Suppose your code replaces the screened kernel $Y(r)=e^{-\kappa r}/r$ by a sum of Gaussians $e^{-pr^2}$, and at 18 bohr the sum comes out far too small. Either the exponents are spaced too coarsely, or the list stops before the Gaussians get broad enough. We want one calculation that tells us which.

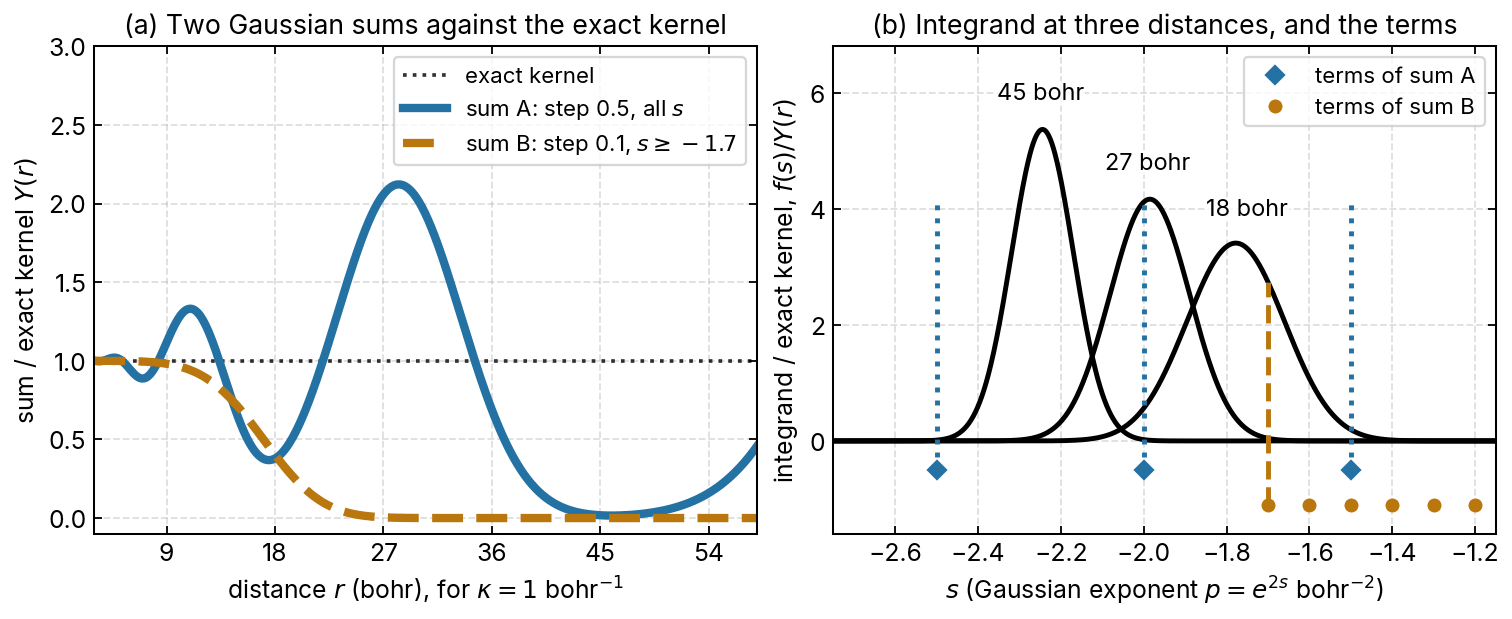

Find 18 bohr in panel (a). Blue and orange nearly meet there, so that single value can't name the culprit. Read it off and keep it.

Now panel (b), the curve marked 18 bohr. Its area is 1, the full kernel. Each sum estimates that area as step times the heights at its markers. Blue straddles the peak. Orange starts on the right-hand slope, with most of the area to its left.

Here is the plan: halve the step, keep the lowest exponent where it is, and recompute at 18 bohr. What should each explanation give?

For blue, a new term lands at $s=-1.75$, where the curve is about 3.3 high. It adds $0.25\times3.3\approx0.83$. The old terms now carry half their weight, so add half of the value you kept. Do that sum: the deficit is practically gone.

For orange, every new term falls to the right of the dashed line. Finer spacing only measures that right-hand piece better, and the missing area stays missing. The ratio even drops a little, because the tall first term had been counting for a strip wider than its share.

So at 18 bohr, where blue's new term hits the peak, recovery means spacing and no recovery means range. As a control, restore the step and add terms at lower $s$: now only orange should recover.

At any other distance, first check that a new term hits the peak. At 45 bohr, blue's term at $-2.25$ sits almost on the summit, and $0.25\times5.4\approx1.3$. The ratio leaps from nearly zero to well above 1. That still convicts the spacing, but one halving isn't enough: the peak narrows as $r$ grows, and your step doesn't.